# Critical loading of a dissociating solid in a closed volume

## The question and my premises

A solid evaporates by dissociation,

$$\mathrm{A}_a\mathrm{B}_b(s)\rightleftharpoons a\,\mathrm{A}(g)+b\,\mathrm{B}(g),\qquad a,b>0 .$$

I seal $n_0$ moles of it, together with $e\ge 0$ moles of extra A, in a volume $V$ at temperature $T$. I want the condition under which some solid is left at equilibrium.

My premises are:

- The gas is ideal and consists of the species A and B.
- The solid has a fixed composition and a chemical potential $\mu_s$ that depends on $T$ alone.
- No other condensed phase forms, so all the extra A is in the gas.
- $V$ is the free gas volume, and I neglect the volume of the solid in it.

The equilibrium constant in pressure units is $K_p=p_A^a\,p_B^b$ at saturation. It has the dimension pressure$^{\,a+b}$. With a standard pressure $p^\circ$ I write $K_p=K\,(p^\circ)^{a+b}$, where $K$ is a pure number.

## General argument

Let $\xi$ be the number of moles of solid that have evaporated, $0\le\xi\le n_0$. The gas then holds $a\xi+e$ moles of A and $b\xi$ moles of B. At fixed $T$ and $V$ equilibrium is the minimum of the Helmholtz energy $\mathcal A(\xi)$, whose slope is

$$\frac{d\mathcal A}{d\xi}=a\mu_A+b\mu_B-\mu_s=RT\ln\frac{p_A^a\,p_B^b}{K_p}.$$

Inserting $p_A=(a\xi+e)RT/V$ and $p_B=b\xi RT/V$ and differentiating once more, I get

$$\frac{d^2\mathcal A}{d\xi^2}=RT\left[\frac{a^2}{a\xi+e}+\frac{b}{\xi}\right]>0 .$$

So $\mathcal A$ is convex and has one minimum on the interval. Its slope tends to $-\infty$ as $\xi\to0$, so some solid evaporates in every case. What decides the fate of the rest is the slope at the far end, $\xi=n_0$:

- If the slope there is positive, the minimum lies at some $\xi<n_0$ and solid remains.
- If it is zero or negative, the minimum is at $\xi=n_0$ and no solid remains.

I define the saturation quotient of the fully evaporated charge,

$$S=\frac{(an_0+e)^a\,(bn_0)^b}{K_p\,(V/RT)^{a+b}} .$$

The slope at the far end is $RT\ln S$. Solid therefore remains if and only if $S>1$, that is

$$\boxed{(an_0+e)^a\,(bn_0)^b>K_p\left(\frac{V}{RT}\right)^{a+b}}$$

At $S=1$ the last solid has just gone and the gas is exactly saturated.

## The smallest model: one reaction, one unknown

For ZnSe I take

$$\mathrm{ZnSe}(s)\rightleftharpoons \mathrm{Zn}(g)+\tfrac12\,\mathrm{Se_2}(g).$$

Here A is Zn, B is the molecule Se$_2$, $a=1$ and $b=\tfrac12$. If solid is present at equilibrium, mass action reads

$$(\xi+e)\left(\frac{\xi}{2}\right)^{1/2}=K_p\left(\frac{V}{RT}\right)^{3/2}.$$

Squaring suggests a natural unit of amount,

$$n_*=\left(K_p\sqrt2\right)^{2/3}\frac{V}{RT}=\left(K\sqrt2\right)^{2/3}\frac{p^\circ V}{RT}.$$

With $x=\xi/n_*$ and $\varepsilon=e/n_*$ every constant drops out:

$$\sqrt{x}\,(x+\varepsilon)=1 .$$

I now put $x=s^2$ with $s>0$, which turns this into a cubic without a quadratic term,

$$s^3+\varepsilon s=1 .$$

To solve it I write $s=u-v$ and use $(u-v)^3=u^3-v^3-3uv(u-v)$. The choice $3uv=\varepsilon$ leaves $u^3-v^3=1$, while $u^3v^3=(\varepsilon/3)^3$. Hence $v^3$ solves a quadratic equation, and

$$s_c=\left(\frac{r+1}{2}\right)^{1/3}-\left(\frac{r-1}{2}\right)^{1/3},\qquad r=\sqrt{1+4\left(\frac{\varepsilon}{3}\right)^3},\qquad x_c=s_c^2 .$$

The left side of the cubic increases with $s$, so this is its one positive root. The critical loading is

$$n_c=n_*\,x_c .$$

It has two meanings. It is the smallest charge that can saturate the ampoule, and it is also the amount that evaporates from any larger charge. A surviving solid therefore loses $n_c$ moles, whatever its initial size.

## Comparison with the general statement

Let $y=n_0/n_*$ be the scaled loading. For $a=1$, $b=\tfrac12$ the boxed inequality becomes

$$S=\sqrt{y}\,(y+\varepsilon)>1 .$$

With $h(s)=s^3+\varepsilon s$ the left side is $h(\sqrt y)$, and the closed solution satisfies $h(s_c)=1$. Since $h$ increases, $h(\sqrt y)>1$ holds exactly when $y>s_c^2=x_c$. The model's criterion $n_0>n_c$ and the general criterion are thus the same condition for every $\varepsilon\ge0$.

I also want to see the minimum directly. In units of $n_*RT$, and measured from $\xi=0$, the Helmholtz energy of the model is

$$\varphi(x)=\int_0^x\ln\!\left[(t+\varepsilon)\sqrt t\,\right]dt=(x+\varepsilon)\ln(x+\varepsilon)-\varepsilon\ln\varepsilon+\tfrac12x\ln x-\tfrac32x ,$$

with $\varepsilon\ln\varepsilon$ read as 0 at $\varepsilon=0$. Minimising $\varphi$ over $0\le x\le y$ gives $x=x_c$ for a surviving charge and $x=y$ for a lost one.

## Numbers: a thin film in an ampoule

I use an ampoule with a free volume of 10 cm³ at 1200 K. It contains a dense ZnSe film of area 1 cm² on an inert substrate. For the equilibrium constant I assume $K=$ 10⁻⁵ with $p^\circ=$ 10⁵ Pa. All thresholds below rest on this assumed $K$ and belong to the model.

To turn moles into thickness I need the molar volume. The zinc blende cell holds four ZnSe units, so $v_m=N_A a_0^3/4$. The compiled room-temperature lattice constant $a_0=$ 5.6676 Å (Albrecht 1997) gives $v_m=$ 27.4 cm³/mol. Thicknesses here are room-temperature values, as the film is loaded.

The unit of amount is $n_*=$ 5.86 × 10⁻⁸ mol. Without extra zinc, $\varepsilon=0$ and $x_c=1$, so this is itself the critical loading. Spread over the film area it is a thickness of 16.1 nm.

A film of 10 nm contains 3.65 × 10⁻⁸ mol, or $y=$ 0.622. Without extra zinc it disappears. I then try two zinc additions, and for contrast a thicker film without zinc:

| Film (nm) | Extra Zn (mol) | $S$ | Critical thickness (nm) | Thickness left (nm) |
|---|---|---|---|---|
| 10 | 0 | 0.491 | 16.1 | 0 |
| 10 | 2 × 10⁻⁸ | 0.760 | 12.6 | 0 |
| 10 | 10⁻⁷ | 1.84 | 4.16 | 5.84 |
| 30 | 0 | 2.55 | 16.1 | 13.9 |

In each row $S>1$ goes with a film thicker than its critical thickness. The remaining thickness is the difference of the two.

For the third row I write out the steps. The scaled excess is $\varepsilon=$ 1.71, which gives $r=$ 1.32, $s_c=$ 0.509 and $x_c=$ 0.259. The evaporated amount is $n_c=$ 1.52 × 10⁻⁸ mol. The partial pressures follow as

$$p_{\mathrm{Zn}}=\frac{(n_c+e)RT}{V},\qquad p_{\mathrm{Se_2}}=\frac12\,\frac{n_cRT}{V},$$

that is, 115 Pa of Zn and 7.57 Pa of Se$_2$. Their product $p_{\mathrm{Zn}}\,p_{\mathrm{Se_2}}^{1/2}$ returns the assumed $K_p$. At saturation without extra zinc the Se$_2$ pressure would be 29.2 Pa. The added zinc lowers the selenium pressure needed for saturation, and with it the loss of film.

## How much zinc saves the film?

For a given film I can solve the criterion for the excess instead of the loading. From $\sqrt y\,(y+\varepsilon)>1$,

$$e>e_{\min}=n_*\left(\frac{1}{\sqrt y}-y\right)\qquad (y\le1).$$

For the 10 nm film $e_{\min}=$ 3.78 × 10⁻⁸ mol. This lies between the two additions in the table, in agreement with the loss in one case and survival in the other.

How much extra zinc does a film of given thickness need to survive? The plot shows the critical thickness against $e$ for the ampoule of 10 cm³ at 1200 K, with a film area of 1 cm² and the assumed $K=$ 10⁻⁵. Films above the curve keep some solid, those below it disappear, and the curve meets the thickness of the 10 nm film at $e_{\min}$.

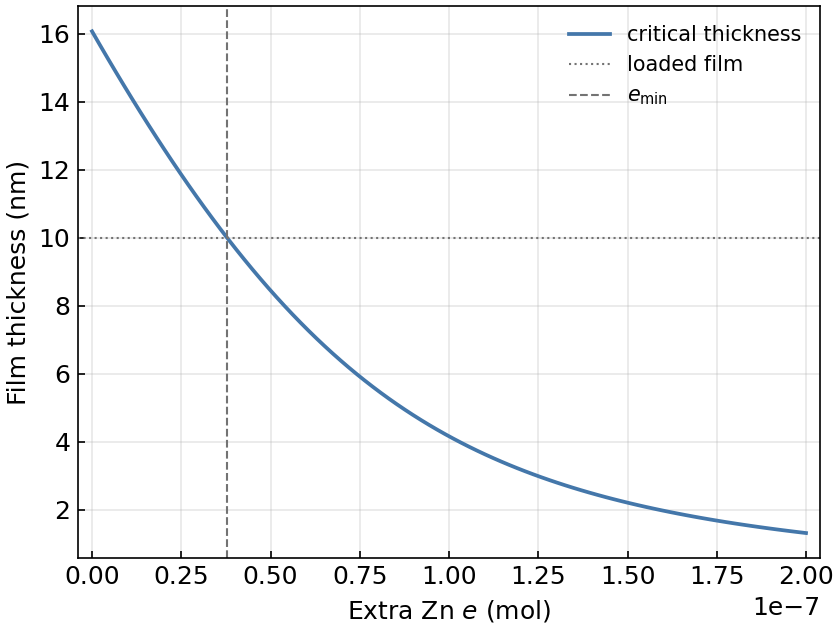

Two limits show how the protection grows:

- **Small excess.** Differentiating $x(x+\varepsilon)^2=1$ at $\varepsilon=0$, $x=1$ gives $dx_c/d\varepsilon=-\tfrac23$. To first order $n_c=n_*-\tfrac23e$.
- **Large excess.** The cubic gives $\varepsilon s_c=1-s_c^3<1$, so $s_c<1/\varepsilon$ and $s_c\to0$. Then $\varepsilon s_c\to1$, and $n_c\to n_*^3/e^2$. In this limit, doubling the excess divides the critical loading by four.

## The same criterion as a limit on volume

At fixed charge and temperature $S$ varies as $V^{-(a+b)}$. The film survives if the free volume is smaller than

$$V_{\max}=V\,S^{1/(a+b)},$$

where $S$ is evaluated at the volume $V$. For ZnSe the exponent is $\tfrac23$. The 10 nm film without zinc needs a volume below 6.22 cm³. With 10⁻⁷ mol of extra zinc the limit rises to 15.0 cm³.

## A check on the way the reaction is written

The condition must not depend on whether I write the reaction for one ZnSe or for two. When two units of ZnSe give two Zn atoms and one Se$_2$ molecule, I have $a=2$ and $b=1$. The formula unit is now Zn$_2$Se$_2$, so the same charge counts as half as many moles, $n_0'=n_0/2$, and the constant becomes $K_p'=K_p^2$. The boxed inequality reads

$$(2n_0'+e)^2\,n_0'=(n_0+e)^2\,\frac{n_0}{2}>K_p^2\left(\frac{V}{RT}\right)^3 ,$$

which is the square of the earlier condition. Both sides of that condition are positive, so squaring preserves it. The loading, the stoichiometric numbers and $K_p$ must therefore all refer to the same formula unit. If I kept $n_0'=n_0$ in the doubled reaction, the left side would be $(2n_0+e)^2n_0$, and the predicted threshold would be too low.